Question

How does the X-ray rocking curve of tilted contact holes respond when one parameter is changed?

I am modelling contact holes h = 500 nm deep, on a square lattice of pitch p = 90 nm, in a silicon dioxide film measured by small-angle X-ray scattering in transmission. I assume straight holes of diameter d = 40 nm that lean by τ = 1° in the rocking plane, and I assume a wavelength λ = 0.07 nm. I rock the wafer and follow the first diffraction order.

Which way, and by how much, do the centre, width and height of the curve move if I change one thing at a time: the lean, its direction, the depth, the diameter, the pitch, the order or the wavelength? In particular, can I tell a larger lean from a deeper hole? I would like the reasoning before the numbers.

Answer

You can tell them apart. Plotted against the tangent of the angle ω defined below, the curve has a centre set by the lean and a width set by the ratio of pitch to depth.

Premises and conventions

The film has a uniform electron density ρ and lies on a laterally uniform substrate. The holes are empty and identical, and each section parallel to the surface is a disc of diameter d. The lattice is perfect and wide enough for the orders to be separate. The beam is a monochromatic plane wave, scattered in the first Born approximation without refraction. All numbers below belong to this model, and ρ cancels from each of them.

Let z run along the film normal, from the top of a hole at z = 0 to its bottom at z = h. Let x run along a lattice row in the rocking plane and y along the rocking axis. Angles in the rocking plane are counted from +z towards +x, so the axis of a hole is x = z tan τ.

The incident beam has the angle α, which the rocking stage sets, and the diffracted beam has the angle β. Both travel towards positive z. Define

ω = (β + α)/2,  θ = (β − α)/2.

Thus ω is the direction of the bisector of the two beams, and 2θ is the signed scattering angle. With k = 2π/λ, the scattering vector (outgoing minus incoming wave vector) has qy = 0 and

qx = k(sin β − sin α) = 2k sin θ cos ω,
qz = k(cos β − cos α) = −2k sin θ sin ω.

The lattice requires qx = 2πn/p with integer n. I take n ≠ 0, for which the laterally uniform parts of the sample contribute nothing. Then

qz = −qx tan ω,  sin θ = nλ/(2p cos ω).  (1)

The curve

Cut a hole into thin slices. The slice at depth z is a disc centred on x = z tan τ, so it scatters with the phase factor

exp[−i(qx tan τ + qz)z] = exp[i qx z (tan ω − tan τ)].

All slices share the Fourier transform of the disc,

S = (πd²/4) · 2J₁(u)/u,  u = π|n|d/p,

where J₁, like J₀ below, is a Bessel function of the first kind. With one hole per area p², the amplitude per unit area of film is

Aₙ = −(ρS/p²) ∫₀ʰ exp[i qx z (tan ω − tan τ)] dz.

By the rocking curve I mean Iₙ = |Aₙ|², with the factors that turn it into a count rate (flux, wavelength, obliquity, absorption) divided out. The integral of exp(iQz) over the depth has the modulus h|sinc(Qh/2)|, where sinc ξ = (sin ξ)/ξ. Therefore

Iₙ = Hₙ sinc²[(πnh/p)(tan ω − tan τ)],  (2)

with the peak height

Hₙ = [ρh uJ₁(u)/(2πn²)]².  (3)

The maximum lies at ω = τ. The function sinc²ξ falls to 1/2 at ξ₀ = 1.392, and its side lobes stay below 1/π². The full width at half maximum in tan ω is thus

W = Cp/(|n|h),  C = 2ξ₀/π = 0.886.  (4)

The half-maximum angles obey tan ω₊ = tan τ + W/2 and tan ω₋ = tan τ − W/2. The subtraction formula for the tangent gives the width in angle, Δω = ω₊ − ω₋:

tan Δω = W/(1 + tan²τ − W²/4).  (5)

Your starting values give W = 0.1595 and Δω = 9.114°. The curve is symmetric in tan ω, so the lean follows from tan τ = (tan ω₊ + tan ω₋)/2. Averaging the two angles themselves would give 0.994° instead of 1°.

For the reasoning, picture the hole as seen along the bisector. Its bottom is displaced from its top along x by the slip

s = h(tan τ − tan ω).

The phases of the slices span 2πns/p. They add in step at s = 0, and they first cancel at |s| = p/|n|. Each change below starts afresh from the values in your question.

1. The lean grows to 2°

Reasoning. The slip vanishes when the bisector lies along the hole axis, so the peak follows the axis and moves up by 1.0°. Since the slip depends on the difference of the tangents, the curve moves rigidly along the tan ω axis and keeps its W and its height. On an angle axis it should narrow, because the derivative of tan ω is 1/cos²ω. For small W this gives Δω ≈ W cos²τ and predicts a narrowing by 0.091 %.

Calculation. Equation (5) gives Δω = 9.106°, a narrowing by 0.090 %. The centre has moved by 0.11 of the width.

A smaller shift can be read on the flank. Hold ω at ω₊ and raise τ by δτ = 0.1°. The peak approaches, so the signal must rise. The slope of sinc²ξ at ξ₀ is −g, with g = (1 − √2 cos ξ₀)/ξ₀ = 0.537. The linear estimate, with δτ in radians, is

δIₙ/Hₙ = g(π|n|h/p) δτ/cos²τ.  (6)

It predicts a rise of 1.638 % of the peak height, and equation (2) gives 1.640 %. At ω₋ the slope is opposite and the signal falls.

2. The lean turns out of the rocking plane by φ = 60°

Reasoning. The axis becomes x = z tan τ cos φ, y = z tan τ sin φ. Since qy = 0, the displacement along y adds no phase, and the scan responds to the projection of the lean on the rocking plane. Here cos φ = 1/2, so the centre should drop to about half its value, with W and the height unchanged.

Calculation. Replacing tan τ by tan τ cos φ in (2) puts the centre at 0.500°. A second scan, with the wafer given a quarter turn so that +y takes the place of +x, peaks where tan ω = tan τ sin φ, at 0.866°. The squares of the two tangents add up to tan²τ, and their ratio gives tan φ. A curve centred on zero in one plane is therefore compatible with holes that lean in the other.

3. The depth grows to 600 nm

Reasoning. A deeper hole builds up the same slip with a smaller misalignment, so W scales as 1/h and is multiplied by 5/6. The direction of zero slip is the same as before, so the centre stays. At the peak, 6/5 as many slices add in step, and the height rises by the square of that factor.

Calculation. Equations (3) to (5) give W = 0.1329, Δω = 7.600° and a peak 1.44 times as high. By (6), the response to a small extra lean, taken at the new half-maximum angle and relative to the new peak, grows by the factor 6/5.

4. The diameter grows to 44 nm

Reasoning. The diameter enters through S, which all slices share, so neither the centre nor the width moves. The height can go either way. Widening adds a thin ring at the rim. The derivative of uJ₁(u) is uJ₀(u), so the amplitude of the ring has the sign of J₀(u), while that of the disc has the sign of J₁(u). As long as neither sign changes during the widening, an order brightens if these signs agree and dims if they differ. Orders 1 and 2 meet this condition here. From (3),

m = ∂ ln Hₙ/∂ ln d = 2uJ₀(u)/J₁(u).  (7)

For n = 1 we have u = 1.40 and m = 2.93. For n = 2 we have u = 2.79 and m = −2.47. The linear estimate m δd/d for this widening of 10 % is a rise of 29 % for n = 1 and a fall of 25 % for n = 2.

Calculation. Equation (3) gives a rise of 30.8 % for n = 1 and a fall of 30.7 % for n = 2, with the predicted signs.

5. The pitch shrinks to 72 nm

Reasoning. The slices now cancel at a smaller slip, so W is multiplied by 4/5. The condition of zero slip does not contain p, so the centre stays. In (3), pitch and diameter enter through their ratio, and the smaller pitch multiplies u by 5/4, to 1.75. This is still below the first zero of J₀, at 2.40, so uJ₁(u) increases over the whole change and the peak rises. Holding m at its starting value predicts a height factor (5/4)ᵐ = 1.92.

Calculation. The results are W = 0.1276, Δω = 7.297° and a height factor of 1.79.

6. You follow order 2 instead of order 1

Reasoning. The same slip now produces twice the phase, so W halves, while the centre stays at ω = τ. The phase also varies twice as fast across the opening of the hole, so expect more cancellation within each disc and a weaker peak.

Calculation. The results are W = 0.07973 and Δω = 4.564°. In (3), the factor 1/n⁴ contributes 1/16 and the factor [uJ₁(u)]² contributes 2.32, which leaves 0.145 of the first-order height. Changing n to −n leaves the curve against ω as it is, because sinc² is even and u contains |n|.

7. The wavelength doubles to 0.14 nm

Reasoning. Equations (2) and (3) do not contain λ, so the curve against ω is unchanged. Your stage, however, reads α = ω − θ. At the peak the hole axis bisects the two beams, so the incident beam misses the axis by θ. Positive orders must peak at a stage angle below τ and negative orders above it. By (1), doubling λ doubles sin θ and so about doubles this offset.

Calculation. Setting ω = τ in (1) gives the stage angle of the peak,

αₙ = τ − arcsin[nλ/(2p cos τ)].  (8)

At 0.07 nm, orders +1 and −1 peak at 0.9777° and 1.0223°. At 0.14 nm they peak at 0.9554° and 1.0446°. Taking the stage angle of order +1 for the lean would underestimate it by 2.2 % in the first case and by 4.5 % in the second.

The arcsine is odd, so the mean of the peak stage angles of orders n and −n equals τ at either wavelength. An error in the zero of the stage shifts both readings equally and remains in that mean, so α has to be referred to the film normal.

The changes side by side

Heights are relative to the starting first-order peak.

Change | centre in ω | W | Δω | height
none | 1.000° | 0.1595 | 9.114° | 1
τ = 2° | 2.000° | 0.1595 | 9.106° | 1
φ = 60° | 0.500° | 0.1595 | 9.116° | 1
h = 600 nm | 1.000° | 0.1329 | 7.600° | 1.44
d = 44 nm | 1.000° | 0.1595 | 9.114° | 1.31
p = 72 nm | 1.000° | 0.1276 | 7.297° | 1.79
n = 2 | 1.000° | 0.07973 | 4.564° | 0.145
λ = 0.14 nm | 1.000° | 0.1595 | 9.114° | 1

A larger lean moves the centre and leaves W alone, whereas a deeper hole reduces W and leaves the centre alone. A smaller pitch also reduces W, but the pitch is fixed separately by the scattering angle through (1). For straight holes of constant section, the centre of one order therefore gives the lean projected on the rocking plane, and its width gives the depth along the film normal, h = Cp/(|n|W), without knowledge of the diameter or the electron density.

The distinction between a larger lean and a deeper hole shows in the first-order curves of equation (2), plotted against tan ω for p = 90 nm and d = 40 nm, starting from τ = 1° and h = 500 nm. Raising the lean to 2° slides the curve sideways with its shape unchanged. Deepening the holes to 600 nm instead leaves the centre in place, reduces W from 0.1595 to 0.1329 and makes the peak 1.44 times as high.

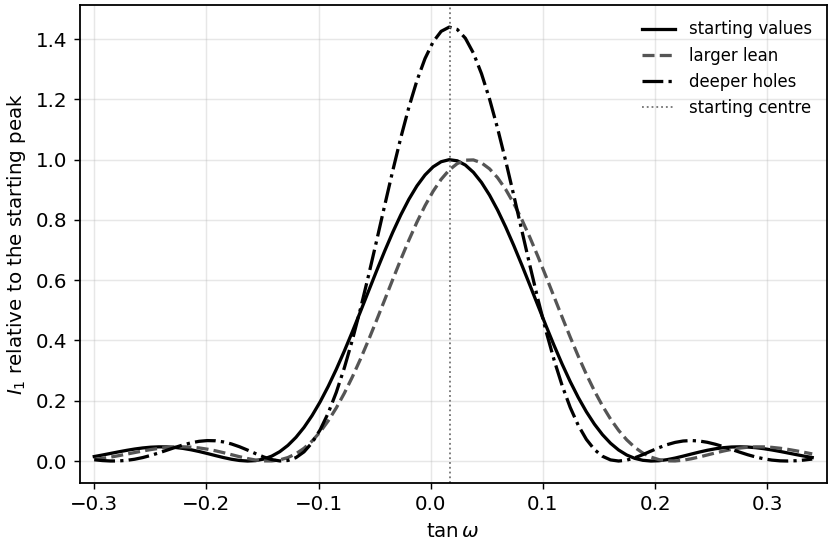

